Dear colleague,

At a given freezing speed, capillarity keeps the front of a dilute alloy flat up to a definite solute concentration, with no help from a temperature gradient. I derive this concentration in six problems, and in a seventh I evaluate it for a model of tin in germanium refreezing after a nanosecond laser pulse.

\section*{Premises}

The solid grows along $+z$ at the mean speed $v$ into a melt of unlimited depth. I work in the frame that moves with the mean front, where the interface is $z=h(x,t)$ and the melt lies at $z>h$. Concentrations are atomic fractions, and far ahead of the front the melt has the concentration $C_0$. The two phases have the same atomic density, the melt does not flow, and the solute does not diffuse in the solid. With a constant diffusivity $D$ in the melt,
\begin{equation}
\partial_t C=D\nabla^2C+v\,\partial_z C .
\label{eq:diff}
\end{equation}
At the interface the melt has the concentration $C_i$ and the solid takes up $kC_i$, with a partition coefficient $0<k<1$. The rejected solute diffuses away, so that
\begin{equation}
(1-k)\,C_i\,v_n=-D\,\partial_n C ,
\label{eq:flux}
\end{equation}
where the normal $n$ points into the melt and $v_n$ is the normal speed of the interface relative to the material.

The alloy is dilute, and I take its liquidus to be a straight line of slope $m_L<0$. The interface temperature is
\begin{equation}
T_i=T_m-|m_L|\,C_i-\Gamma\mathcal{K}-\frac{v_n}{\mu} .
\label{eq:Ti}
\end{equation}
Here $T_m$ is the melting temperature of the pure host, $\Gamma$ the capillary constant and $\mu>0$ a kinetic coefficient. The curvature $\mathcal{K}$ is the sum of the principal curvatures, counted positive where the solid bulges into the melt. I take $k$, $m_L$, $\Gamma$ and $\mu$ to be independent of the orientation, curvature and speed of the interface.

The pulse is over, so the one remaining heat source is the latent heat, $L_v$ per unit volume. I treat conduction as quasi-static: the temperature obeys Laplace's equation in each phase, is continuous across the interface, and satisfies there
\begin{equation}
\kappa_s\,\partial_nT_s-\kappa_l\,\partial_nT_l=L_v\,v_n ,
\label{eq:heat}
\end{equation}
with constant conductivities $\kappa_s$ in the solid and $\kappa_l$ in the liquid. For a planar front I call the two temperature gradients $G_s$ and $G_l$, and I require their weighted mean to be non-negative:
\begin{equation}
G=\frac{\kappa_sG_s+\kappa_lG_l}{\kappa_s+\kappa_l}\ge0 .
\label{eq:G}
\end{equation}
By \emph{cell-free} I mean that no infinitesimal sinusoidal corrugation of the steady planar front grows with time. Since the interface is isotropic, we may lay the wave vector of a corrugation along $x$.

\section*{Problem 1. The flat front}

Express $\Gamma$ through the interfacial free energy $\gamma$ per unit area. Then find the steady concentration profile ahead of a planar front and the amount of solute stored in it.

\paragraph{Solution.}
At an undercooling $\Delta T$, freezing a unit volume of the pure host lowers the free energy by $L_v\Delta T/T_m$, to first order in $\Delta T$. Freezing that volume on a curved interface adds the area $\mathcal{K}$ and costs $\gamma\mathcal{K}$. The two balance at $\Delta T=\Gamma\mathcal{K}$ with
\begin{equation}
\Gamma=\frac{\gamma T_m}{L_v} .
\label{eq:Gamma}
\end{equation}

For a steady planar front at $z=0$, equation \eqref{eq:diff} reads $DC''+vC'=0$, and the solution that tends to $C_0$ is
\begin{equation}
C=C_0+\Delta C\,e^{-z/\ell},\qquad \ell=\frac{D}{v} .
\label{eq:base}
\end{equation}
The flux condition \eqref{eq:flux} demands $(1-k)(C_0+\Delta C)=\Delta C$. This fixes $\Delta C$, and with it the temperature scale $\Delta T_0$ of the problem:
\begin{equation}
\Delta C=\frac{1-k}{k}\,C_0,\qquad \Delta T_0=|m_L|\,\Delta C=\frac{|m_L|\,C_0(1-k)}{k} .
\label{eq:dT}
\end{equation}
The melt at the interface thus holds $C_0/k$, and the solid grows with the concentration $C_0$. A bound on $C_0$ is therefore a bound on the doping of your steadily grown layer.

The excess solute ahead of the front is $\int_0^\infty(C-C_0)\,dz=\Delta C\,\ell=C_0\ell_0$, where
\begin{equation}
\ell_0=\frac{1-k}{k}\,\ell .
\label{eq:l0}
\end{equation}
Integrating \eqref{eq:diff} over the melt and using \eqref{eq:flux} shows that each unit of advance adds $C_0-kC_i$ to this excess. That is at most $C_0$, so a front that starts in a uniform melt must travel at least $\ell_0$ to build the steady profile.

\section*{Problem 2. The solute at a corrugated front}

Displace the interface by
\begin{equation}
h=\ell\,\epsilon E,\qquad E=\exp\!\left(\frac{iax+\sigma vt}{\ell}\right),
\label{eq:mode}
\end{equation}
with $|\epsilon|\ll1$, $a>0$ and the real part understood. The wavelength is $\lambda=2\pi\ell/a$ and the growth rate is $\sigma v/\ell$, where $\sigma$ may be complex. For modes that do not decay, $\mathrm{Re}\,\sigma\ge0$, find the change of $C_i$ to first order in $\epsilon$.

\paragraph{Solution.}
Write the concentration as
\begin{equation}
C=C_0+\Delta C\left[e^{-z/\ell}+A\,e^{-(1+u)z/\ell}E\right],
\end{equation}
with $A$ of order $\epsilon$. Equation \eqref{eq:diff} gives $\sigma=(1+u)^2-a^2-(1+u)$, that is,
\begin{equation}
\sigma=u^2+u-a^2,\qquad u=-\frac12+\sqrt{\frac14+a^2+\sigma} .
\label{eq:u}
\end{equation}
For a number with positive real part, the real part of the principal square root is at least the square root of the real part. Hence $\mathrm{Re}\,\sigma\ge0$ implies $\mathrm{Re}\,u>0$. The other solution of the quadratic varies as $e^{+uz/\ell}$ and diverges in the melt, so I discard it.

Evaluating $C$ at $z=h$ gives $C_i=C_0/k+\Delta C\,\delta\,E$ with $\delta=A-\epsilon$. To first order $v_n=v(1+\sigma\epsilon E)$ and $\partial_nC=\partial_zC$, because the tilt of the normal multiplies a lateral gradient that is itself of first order. After division by $v\,\Delta C\,E$, the first-order part of \eqref{eq:flux} is
\begin{equation}
\sigma\epsilon+(1-k)\,\delta=(1+u)A-\epsilon .
\end{equation}
Inserting $A=\delta+\epsilon$ leaves $(u+k)\,\delta=(\sigma-u)\,\epsilon$, and with \eqref{eq:u} this becomes
\begin{equation}
\delta=-R\,\epsilon,\qquad R=\frac{u-\sigma}{u+k}=\frac{a^2-u^2}{u+k} .
\label{eq:R}
\end{equation}
For a stationary corrugation $R=u/(u+k)$ is positive. The melt at a crest is then poorer in solute than the melt in a trough, and by \eqref{eq:Ti} its liquidus temperature is higher.

\section*{Problem 3. The dispersion relation}

Find the temperature on the corrugated interface from heat conduction, and combine it with \eqref{eq:Ti} to obtain an equation for $\sigma$.

\paragraph{Solution.}
Let $T_0$ be the temperature of the planar front. The solutions of Laplace's equation whose perturbations die out away from the interface are
\begin{equation}
T_l=T_0+G_lz+b_l\,e^{-az/\ell}E,\qquad T_s=T_0+G_sz+b_s\,e^{az/\ell}E .
\end{equation}
Write the interface temperature as $T_0+\theta E$. Continuity and the first-order part of \eqref{eq:heat} give
\begin{equation}
\theta=G_l\ell\epsilon+b_l=G_s\ell\epsilon+b_s,\qquad
\frac{a}{\ell}\,(\kappa_sb_s+\kappa_lb_l)=L_v\,v\,\sigma\epsilon .
\end{equation}
Eliminating $b_s$ and $b_l$ brings in the weighted gradient \eqref{eq:G}:
\begin{equation}
\theta=\left[G\ell+\frac{L_v\,v\,\ell\,\sigma}{(\kappa_s+\kappa_l)\,a}\right]\epsilon .
\end{equation}
To first order the curvature is $\mathcal{K}=-\partial_x^2h=a^2\epsilon E/\ell$. Equations \eqref{eq:Ti} and \eqref{eq:R} therefore give a second expression for the same amplitude,
\begin{equation}
\theta=\left[\Delta T_0\,R-\frac{\Gamma a^2}{\ell}-\frac{v\sigma}{\mu}\right]\epsilon .
\end{equation}
Equating the two and dividing by $\Delta T_0\,\epsilon$, we obtain the dispersion relation
\begin{equation}
g+Ba^2+M\sigma=\frac{a^2-u^2}{u+k} ,
\label{eq:disp}
\end{equation}
in which $\sigma$ and $u$ are tied by \eqref{eq:u} and
\begin{equation}
g=\frac{G\ell}{\Delta T_0},\qquad
B=\frac{\Gamma}{\ell\,\Delta T_0},\qquad
M=\frac{v}{\Delta T_0}\left[\frac1\mu+\frac{L_v\ell}{(\kappa_s+\kappa_l)\,a}\right].
\label{eq:gBM}
\end{equation}
The number $g\ge0$ measures the temperature gradient, $B>0$ capillarity, and $M>0$ the combined effect of interface kinetics and latent heat.

\section*{Problem 4. Which corrugations grow?}

Show that a mode with $\mathrm{Re}\,\sigma\ge0$ has real $\sigma$. Then find a condition for growth that does not contain $\sigma$.

\paragraph{Solution.}
Put $u=\xi+i\eta$, where $\xi>0$ by Problem 2. From \eqref{eq:u} we have $\mathrm{Im}\,\sigma=\eta\,(2\xi+1)$. Multiplying the numerator and denominator of $R$ by the complex conjugate of $u+k$ gives
\begin{equation}
\mathrm{Im}\,R=-\eta\,\frac{\xi^2+\eta^2+2k\xi+a^2}{|u+k|^2} .
\end{equation}
The imaginary part of \eqref{eq:disp} is therefore
\begin{equation}
\eta\left[M(2\xi+1)+\frac{\xi^2+\eta^2+2k\xi+a^2}{|u+k|^2}\right]=0 .
\end{equation}
The bracket is positive, so $\eta=0$ and $\sigma$ is real. Under our premises the front has no growing oscillations.

Now let $w$ be the value of $u$ at $\sigma=0$, the positive root of
\begin{equation}
w(w+1)=a^2 .
\label{eq:w}
\end{equation}
As $a$ runs through the positive numbers so does $w$, one to one, and we can label the corrugations by $w$. Positive $\sigma$ corresponds to $u>w$. As $u$ increases from $w$, the left side of \eqref{eq:disp} rises without bound. The right side falls, since
\begin{equation}
\frac{dR}{du}=-\frac{u^2+2ku+a^2}{(u+k)^2}<0 .
\end{equation}
The two sides thus cross at some $u>w$ if and only if the left side is the smaller at $u=w$, where $R=w/(w+k)$. The condition for growth is
\begin{equation}
g<\Phi(w),\qquad \Phi(w)=w\left[\frac{1}{w+k}-B\,(w+1)\right].
\label{eq:crit}
\end{equation}
Equality gives a neutral mode, and for $g>\Phi(w)$ there is no mode with $\mathrm{Re}\,\sigma\ge0$. The number $M$ has dropped out: it enters the growth rate, but it does not decide whether a corrugation grows.

\section*{Problem 5. The absolute-stability limit}

Find the condition under which the front is cell-free for every $G\ge0$. Express it as a bound on the speed and as a bound on the concentration.

\paragraph{Solution.}
The bracket in \eqref{eq:crit} decreases strictly with $w$, starting from $1/k-B$ at $w=0$. If $kB\ge1$, it is negative for all $w>0$. Then $\Phi<0\le g$ at every wavelength, and no corrugation grows.

If $kB<1$, the bracket is positive up to the root of $(w+k)(w+1)=1/B$, which is
\begin{equation}
w_*=\frac12\left[\sqrt{(1-k)^2+\frac4B}-(1+k)\right].
\end{equation}
At $G=0$ all corrugations with $0<w<w_*$ then grow. The condition $kB\ge1$ is therefore both necessary and sufficient for stability at every $G\ge0$, and this is what is meant by absolute stability. As $kB$ rises to 1, $w_*$ tends to zero, so the longest waves are the last to be stabilised.

With \eqref{eq:dT}, \eqref{eq:gBM} and $\ell=D/v$,
\begin{equation}
kB=\frac{k^2\,\Gamma\,v}{|m_L|\,C_0\,(1-k)\,D} .
\label{eq:kB}
\end{equation}
At a given concentration, capillarity alone stabilises the front when
\begin{equation}
v\ge v_a=\frac{|m_L|\,C_0\,(1-k)\,D}{k^2\,\Gamma} .
\label{eq:va}
\end{equation}
At a given speed and partition coefficient, the same inequality bounds the concentration:
\begin{equation}
\boxed{\;C_0\le C_a=\frac{k^2\,\Gamma\,v}{|m_L|\,(1-k)\,D}\;}
\label{eq:Ca}
\end{equation}

You can trace the two factors of $k$ separately. One comes from the pile-up \eqref{eq:dT}, which makes $\Delta T_0$ proportional to $(1-k)/k$. The other comes from the response to long stationary waves, for which $R$ tends to $a^2/k$ and competes with the capillary term $Ba^2$ at the same power of $a$. A higher speed helps because it shortens $\ell$ and so raises $B$, while $\Delta T_0$ stays the same.

The bound $C_a$ is proportional to $v$. Its sensitivity to the partition coefficient is
\begin{equation}
\frac{\partial\ln C_a}{\partial\ln k}=\frac{2-k}{1-k}>2 ,
\label{eq:sens}
\end{equation}
so a small relative error in $k$ produces more than twice that relative error in $C_a$.

\section*{Problem 6. What a temperature gradient adds}

For a given $G>0$, find the concentration $C_c$ above which some corrugation grows, and the wavelength at which growth sets in.

\paragraph{Solution.}
The ratio
\begin{equation}
N=\frac gB=\frac{G\ell^2}{\Gamma}
\label{eq:N}
\end{equation}
does not contain $C_0$, and by \eqref{eq:kB} and \eqref{eq:Ca} we have $kB=C_a/C_0$. Putting $g=NB$ in \eqref{eq:crit} and solving for $1/(kB)$ turns the condition for growth into
\begin{equation}
\frac{C_0}{C_a}>H(w)=\left(1+\frac wk\right)\left(1+w+\frac Nw\right).
\end{equation}
Multiplied out, $kH=w^2+(1+k)w+k+N+kN/w$. This function is strictly convex for $w>0$ and diverges at both ends of that range, so it has a single minimum. Setting its derivative to zero gives the position $w_c$ of the minimum:
\begin{equation}
w_c^2\,(2w_c+1+k)=kN .
\label{eq:wc}
\end{equation}
Eliminating $N$ with this relation turns the second factor of $H$ into $(1+w_c/k)(1+2w_c)$. The threshold and the wavelength at onset are therefore
\begin{equation}
C_c=C_a\left(1+\frac{w_c}{k}\right)^{2}(1+2w_c),\qquad
\lambda_c=\frac{2\pi\ell}{\sqrt{w_c(w_c+1)}} .
\label{eq:Cc}
\end{equation}
Since $w_c>0$, the threshold $C_c$ exceeds $C_a$. For $N\to0$, equation \eqref{eq:wc} gives $w_c\simeq\sqrt{kN/(1+k)}$, and to leading order
\begin{equation}
\frac{C_c}{C_a}-1\simeq2\sqrt{\frac{(1+k)\,N}{k}} .
\label{eq:small}
\end{equation}
The threshold thus returns to $C_a$ as the gradient vanishes, with a correction that goes as the square root of $G$.

You now have three ranges of concentration. Up to $C_a$, capillarity suffices to keep the front flat. Between $C_a$ and $C_c$, the front is cell-free with the help of the gradient. Above $C_c$, a band of corrugations grows.

\section*{Problem 7. Tin in germanium after nanosecond melting}

Suppose your pulse melts a layer 200 nm deep, which refreezes at $v=$ 4 m/s. Describe tin in germanium by a model alloy with the following assumed round parameters: $T_m=$ 1200 K, $L_v=$ 2.5 × 10⁹ J/m$^3$, $\gamma=$ 0.2 J/m$^2$, $D=$ 10⁻⁸ m$^2$/s, $|m_L|=$ 300 K per unit atomic fraction, $\mu=$ 0.1 m/(s K), $\kappa_s=$ 20 W/(m K) and $\kappa_l=$ 40 W/(m K). Assume also a constant partition coefficient $k=$ 0.2 and a melt without a temperature gradient, $G_l=0$. All the results below belong to this model and are not measured properties of the material.

(a) Find the lengths of the steady state and the limit $C_a$. (b) Find $C_c$ and $\lambda_c$. (c) Classify melts with 0.5, 0.8 and 2 at.\% tin. (d) Show how the limits depend on the assumed $k$.

\paragraph{Solution.}
(a) The layer freezes in 50 ns. The diffusion length is $\ell=$ 2.5 nm, and \eqref{eq:l0} gives $\ell_0=$ 10 nm. The melt depth is 80 times $\ell$ and 20 times $\ell_0$. I apply the steady theory to the stage of regrowth in which the tin profile has formed and the remaining melt is still many diffusion lengths deep.

Equation \eqref{eq:Gamma} gives $\Gamma=$ 96 K nm. The absolute-stability limit \eqref{eq:Ca} is then $C_a=$ 0.64 at.\% tin. At this limit the melt at the interface holds $C_a/k=$ 3.2 at.\%.

(b) With $G_l=0$, equation \eqref{eq:heat} sends all the latent heat into the solid, so $\kappa_sG_s=L_vv$ and
\begin{equation}
G=\frac{L_v\,v}{\kappa_s+\kappa_l} .
\end{equation}
This gives $G=$ 0.167 K/nm and, by \eqref{eq:N}, $N=$ 0.0109. The root of \eqref{eq:wc} is $w_c=$ 0.0411. From \eqref{eq:Cc} we find $C_c=$ 1.01 at.\%, which is 1.57 times $C_a$, and $\lambda_c=$ 76 nm.

If you replace the assumed $\kappa_s$ by the compiled value for bulk germanium, 58 W/(m K) (Ioffe Institute; temperature not stated), the model's $C_c$ falls to 0.92 at.\%. The limit $C_a$ is unchanged, because it contains neither conductivity.

(c) For 0.5 at.\% tin, equation \eqref{eq:va} gives $v_a=$ 3.1 m/s. Your front is faster than this, so it is absolutely stable.

For 0.8 at.\%, the required speed is $v_a=$ 5.0 m/s, which your front does not reach. The concentration lies between $C_a$ and $C_c$, so this front is cell-free with the help of the gradient set up by the latent heat.

For 2 at.\%, the concentration exceeds $C_c$ and the front is unstable. Here $\Delta T_0=$ 24 K, and at the wavelength $\lambda_c$ equation \eqref{eq:gBM} gives $g=$ 0.0174, $B=$ 1.60 and $M=$ 1.75. Solving \eqref{eq:disp} together with \eqref{eq:u} yields $\sigma=$ 0.0315. This corrugation grows by a factor $e$ over each steady advance of $\ell/\sigma=$ 79 nm. To make this melt absolutely stable at the same $k$, you would need $v_a=$ 12.5 m/s.

(d) I repeat (a) and (b) for three further assumed values of $k$, with the other assumed parameters and the speed unchanged.

\begin{center}
\begin{tabular}{cccc}
\hline
$k$ & $C_a$ (at.\%) & $C_c$ (at.\%) & $\lambda_c$ (nm) \\
\hline
0.05 & 0.0337 & 0.0735 & 104 \\
0.1 & 0.142 & 0.257 & 88 \\
0.2 & 0.640 & 1.01 & 76 \\
0.3 & 1.65 & 2.43 & 70 \\
\hline
\end{tabular}
\end{center}

From the first row to the last, $k$ rises by a factor of 6 and $C_a$ by a factor of 49, faster than the square of $k$, as \eqref{eq:sens} requires.

For your layer, with $k=$ 0.2 and $v=$ 4 m/s, the model thus gives cell-free steady growth up to 0.64 at.\% tin for any $G\ge0$, and up to 1.01 at.\% in the gradient that carries away the latent heat.

The classification in (c) extends to other speeds when we plot $C_a$ and $C_c$ against $v$, with $k=$ 0.2 and the other assumed parameters fixed and with $G=L_vv/(\kappa_s+\kappa_l)$ at each speed. The front is absolutely stable below the straight line $C_a$, cell-free with the help of the gradient between the two curves, and unstable above $C_c$. The points are your melts with 0.5, 0.8 and 2 at.% tin at 4 m/s, one in each range; the line $C_a$ reaches the richest of them only at 12.5 m/s.

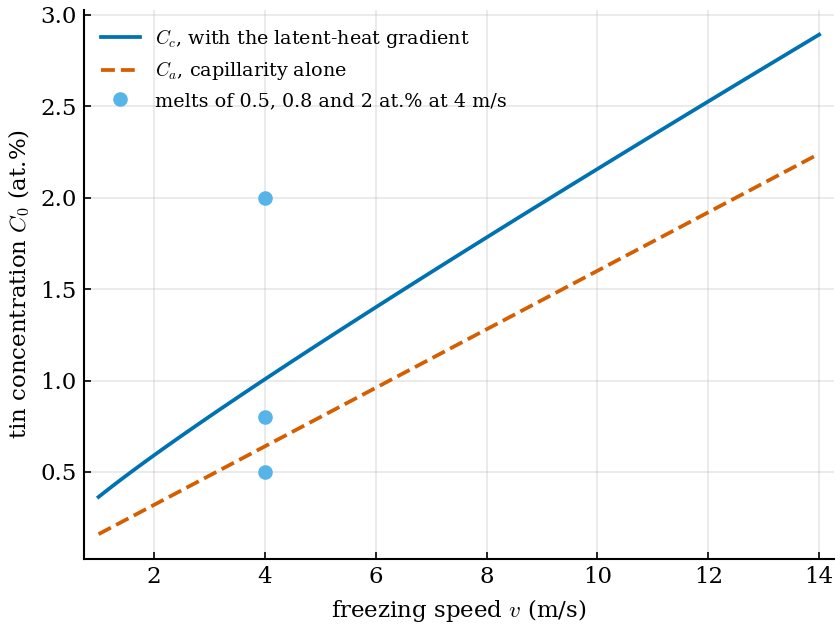

